# Thermal entanglement of the Heisenberg dimer: limits and scaling

**Problem.** Two spins 1/2, with dimensionless operators $\mathbf S_i=\boldsymbol\sigma_i/2$, have the Hamiltonian

$$H=J\,\mathbf S_1\cdot\mathbf S_2+g\mu_B B\,S_z,\qquad S_z=S_{1z}+S_{2z},$$

with $J>0$, $g>0$ and $B\ge 0$. They are in the Gibbs state at temperature $T>0$, and $k$ is Boltzmann's constant. Find the scaling variables, the concurrence and the susceptibility. Derive their limits and crossovers, and evaluate them for a model Si/SiGe double dot at 100 mK.

## 1. Dimensional analysis

The problem contains three energies: $J$, $kT$ and $g\mu_B B$. The state $\rho\propto e^{-H/kT}$ depends on them through two ratios,

$$x=\frac{J}{kT},\qquad b=\frac{g\mu_B B}{kT}.$$

The concurrence is therefore a function $C(x,b)$, unchanged when $J$, $T$ and $B$ are multiplied by a common factor. At zero field, a threshold temperature must be a pure number times $J/k$.

Define the magnetic moment **per dimer** as $m=-g\mu_B\langle S_z\rangle$, and the susceptibility as $\chi=\partial m/\partial B$ at $B=0$, with no factor $\mu_0$. Then $\chi$ is $(g\mu_B)^2/kT$ times a function of $x$.

## 2. State and concurrence

For total spin $S$, the operator $\mathbf S_1\cdot\mathbf S_2$ equals $\tfrac12[S(S+1)-\tfrac32]$. The singlet $|s\rangle=(|{\uparrow\downarrow}\rangle-|{\downarrow\uparrow}\rangle)/\sqrt2$ has energy $-3J/4$. The triplets have energies $J/4+Mg\mu_B B$, with $M=0,\pm1$.

Relative to the $M=0$ triplet, the Boltzmann weights are $e^x$ for the singlet and $e^{-Mb}$ for the triplets. Their sum is

$$Z=e^x+1+2\cosh b.$$

In the basis $\uparrow\uparrow,\uparrow\downarrow,\downarrow\uparrow,\downarrow\downarrow$,

$$\rho=\frac1Z\begin{pmatrix}e^{-b}&0&0&0\\0&\frac{1+e^x}{2}&\frac{1-e^x}{2}&0\\0&\frac{1-e^x}{2}&\frac{1+e^x}{2}&0\\0&0&0&e^{b}\end{pmatrix}.$$

By Wootters' theorem, a two-qubit state has concurrence $C=\max(0,\lambda_1-\lambda_2-\lambda_3-\lambda_4)$ and is entangled if and only if $C>0$. The $\lambda_i$ are the square roots, in decreasing order, of the eigenvalues of $\rho\tilde\rho$, where $\tilde\rho=(\sigma_y\otimes\sigma_y)\rho^*(\sigma_y\otimes\sigma_y)$.

Here $\tilde\rho$ is $\rho$ with the $M=\pm1$ weights interchanged. Hence $\lambda_1=e^x/Z$ and $\lambda_2=\lambda_3=\lambda_4=1/Z$, which gives

$$C=\max\left(0,\frac{e^x-3}{e^x+1+2\cosh b}\right).\tag{1}$$

The numerator does not contain $b$. At every finite field the dimer is entangled if and only if $T<T_c$, where

$$\boxed{kT_c=\frac{J}{\ln 3}}\tag{2}$$

At $B=0$ the three triplet weights are equal, so $\rho$ is a Werner state:

$$\rho=w\,|s\rangle\langle s|+(1-w)\frac{\mathbb 1}{4},\qquad w=\frac{e^x-1}{e^x+3}.$$

Its spin correlation is $\langle\mathbf S_1\cdot\mathbf S_2\rangle=-3w/4$, and its concurrence is

$$\boxed{C_0=\max\left(0,\frac{e^x-3}{e^x+3}\right)}\tag{3}$$

## 3. Susceptibility criterion

The weights give $m=2g\mu_B\sinh b/Z$. Differentiating at $B=0$,

$$\frac{\chi}{\chi_{\rm Curie}}=\frac{4}{e^x+3},\qquad \chi_{\rm Curie}=\frac{(g\mu_B)^2}{2kT},\tag{4}$$

where $\chi_{\rm Curie}$ is the value for two uncoupled spins. Eliminating $e^x$ between (3) and (4) gives

$$C_0=\max\left(0,\,1-\frac{3\chi}{2\chi_{\rm Curie}}\right).$$

The Gibbs state is therefore entangled if and only if

$$\boxed{\chi<\frac23\,\chi_{\rm Curie}=\frac{(g\mu_B)^2}{3kT}}$$

## 4. Regimes of exchange and temperature at zero field

**Weak exchange or high temperature, $x\ll1$.** Expanding the exponential,

$$w=\frac x4+\frac{x^2}{16}+O(x^3),\qquad \frac{\chi_{\rm Curie}}{\chi}=1+\frac x4+\frac{x^2}{8}+O(x^3).\tag{5}$$

To first order the second relation is the Curie–Weiss law $\chi=(g\mu_B)^2/[2k(T+\theta)]$, with $\theta=J/4k$. The spin correlation begins as $-3x/16$, whereas $C_0$ vanishes on the whole interval $x\le\ln3$. In this regime the spins are correlated but separable.

**Just below the threshold.** For $x>\ln3$, equation (3) can be written $C_0=\tanh[(x-\ln3)/2]$. With $\tau=1-T/T_c$ one has $x-\ln3=\tau\ln3/(1-\tau)$. The hyperbolic tangent has no quadratic term, so

$$C_0=\frac{\ln3}{2}\left(\tau+\tau^2\right)+O(\tau^3).\tag{6}$$

The concurrence sets in linearly. Its kink at $T_c$ comes from the maximum in (3), since $\rho$ and $\chi$ are analytic there.

**Strong exchange or low temperature, $x\gg1$.** The small parameter is $e^{-x}$, and geometric series give

$$C_0=1-6e^{-x}+18e^{-2x}+O(e^{-3x}),\tag{7}$$

$$\frac{\chi}{\chi_{\rm Curie}}=4e^{-x}\left[1-3e^{-x}+O(e^{-2x})\right].$$

Both $1-C_0$ and $\chi/\chi_{\rm Curie}$ are activated, with the singlet–triplet gap $J$ as activation energy. Inverting (3) for a target $C_0=1-\epsilon$, with $0<\epsilon<1$,

$$x=\ln\frac{3(2-\epsilon)}{\epsilon}=\ln\frac6\epsilon-\frac\epsilon2+O(\epsilon^2).\tag{8}$$

The required exchange grows logarithmically with $1/\epsilon$.

**Crossovers.** Setting $\epsilon=1/2$ in (8) gives $x=2\ln3$. The concurrence thus reaches half its saturation value at $T=T_c/2$.

At fixed $J$, the susceptibility is proportional to $x/(e^x+3)$. Its maximum separates the Curie regime from the activated one and satisfies $(x-1)e^x=3$. The left side increases for $x>0$, so there is a single positive root, $x_m$ = 1.60.

The maximum lies at $T/T_c=\ln3/x_m$ = 0.685, inside the entangled range. The concurrence there is $C_0=(2-x_m)/x_m$ = 0.247.

## 5. Regimes of the field

Take $x>\ln3$ throughout this part. Since $2\cosh b=2+4\sinh^2(b/2)$, equation (1) becomes

$$\frac{C}{C_0}=\left[1+\frac{4\sinh^2(b/2)}{e^x+3}\right]^{-1}.\tag{9}$$

The concurrence decreases monotonically with the field.

**Weak field, $b\ll1$.** The leading correction is quadratic:

$$\frac{C}{C_0}=1-\frac{b^2}{e^x+3}+O(b^4).\tag{10}$$

**Strong field, $e^b\gg e^x+1$.** The product state $\downarrow\downarrow$ dominates $Z$. At fixed $x$,

$$C=(e^x-3)\,e^{-b}\left[1-(e^x+1)e^{-b}+O(e^{-2b})\right].\tag{11}$$

The concurrence decays exponentially while remaining positive.

**Crossover.** By (9), $C=C_0/2$ at the field $B_{1/2}=kT\,b_{1/2}/g\mu_B$, where

$$\cosh b_{1/2}=\frac{e^x+5}{2}.\tag{12}$$

As $x\to\ln3$, this gives $b_{1/2}\to\operatorname{arcosh}4$ = 2.06. For $x\gg1$ it gives $b_{1/2}=x+5e^{-x}+O(e^{-2x})$. At low temperature $B_{1/2}$ therefore approaches

$$B_*=\frac{J}{g\mu_B},$$

the field at which the singlet and the $M=-1$ triplet cross. For large $x$ at fixed $b-x$, equation (1) reduces to

$$C=\frac{1}{1+e^{\,b-x}}+O(e^{-x}).$$

This is a step centred on $B_*$, with field scale $kT/g\mu_B$. As $T\to0$, $C$ tends to 1 below $B_*$, to 1/2 at $B_*$ and to 0 above it.

The curves of $C$ against $T/T_c$ start from these three limits, yet all fall to zero at the same threshold $T_c$. They show equation (1) at fixed $J$ for five fields from $B=0$ to $2B_*$. Above $B_*$ the ground state is a product state, so warming first raises the concurrence by populating the singlet, and $C$ passes through a maximum.

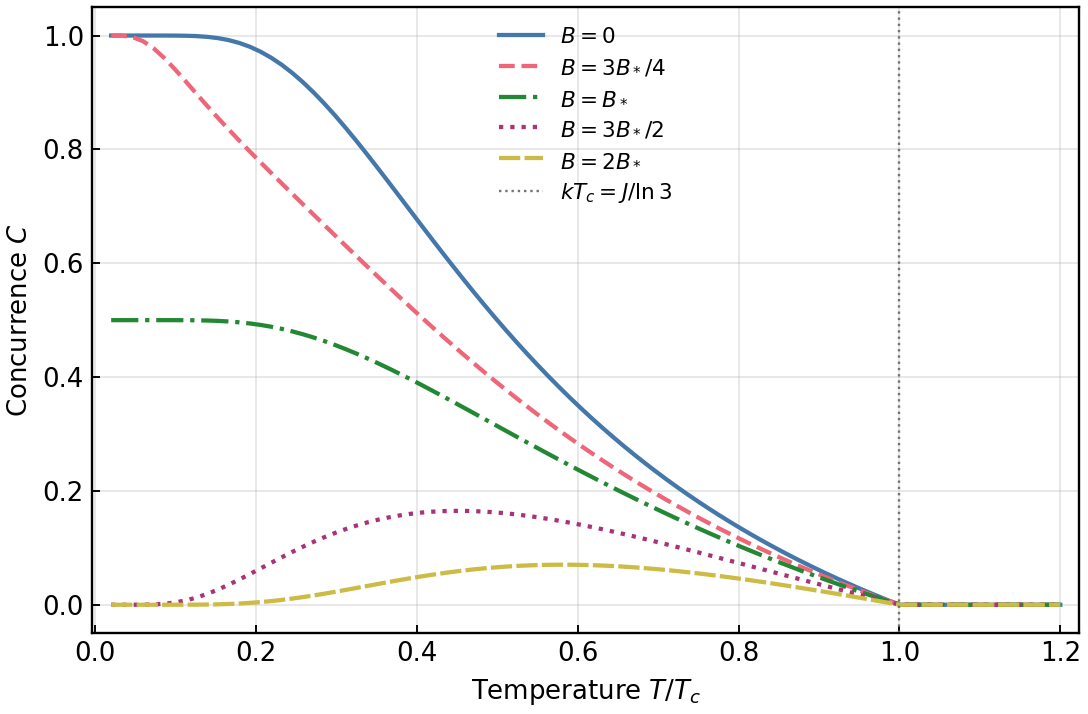

## 6. Numbers for a model Si/SiGe double dot

The model has one electron in each dot and retains the four spin states, governed by $H$ and in thermal equilibrium. Assume $g$ = 2 for both dots. The results below belong to this model.

At $T$ = 100 mK, the thermal energy is $kT$ = 8.62 μeV and the field scale is $kT/g\mu_B$ = 74.4 mT. By (2), entanglement requires $J$ to exceed 9.47 μeV, or $J/h$ to exceed 2.29 GHz, with $h$ Planck's constant. By (8), a target $C_0$ = 0.99 requires $J$ = 55.1 μeV.

Equations (2) to (4) give the following for four assumed exchange energies.

| Assumed $J$ (μeV) | $x$ | $T_c$ (mK) | $\chi/\chi_{\rm Curie}$ | $C_0$ |
|---|---|---|---|---|
| 0.4 | 0.0464 | 4.23 | 0.988 | 0 |
| 10 | 1.16 | 106 | 0.646 | 0.0309 |
| 20 | 2.32 | 211 | 0.303 | 0.545 |
| 60 | 6.96 | 634 | 0.00378 | 0.994 |

**Zero-field limits.**

- The first row is separable. The first-order form of (5) gives $\chi_{\rm Curie}/\chi$ = 1.0116, against 1.0119 from (4).
- The second row lies just below its threshold, with $\tau$ = 0.0533. The linear term of (6) gives $C_0$ = 0.0293, and both terms give 0.0308, against 0.0309 from (3).
- The fourth row is in the activated regime. The leading correction in (7) gives $1-C_0$ = 0.00568, against 0.00566 from (3).

**Field crossovers.** For $J$ = 20 μeV, equation (12) gives $B_{1/2}$ = 202 mT, above the level crossing at $B_*$ = 173 mT. For $J$ = 60 μeV the two fields are closer: 518.6 mT and 518.3 mT.

**Field limits.** Take $J$ = 20 μeV. A field of 20 mT lowers the concurrence by the fraction 0.00548 according to (9), against 0.00548 from (10). A field of 1000 mT leaves $C$ = 1.05 × 10⁻⁵ according to (1), against 1.05 × 10⁻⁵ from the leading term of (11). At both fields the threshold temperature remains 211 mK.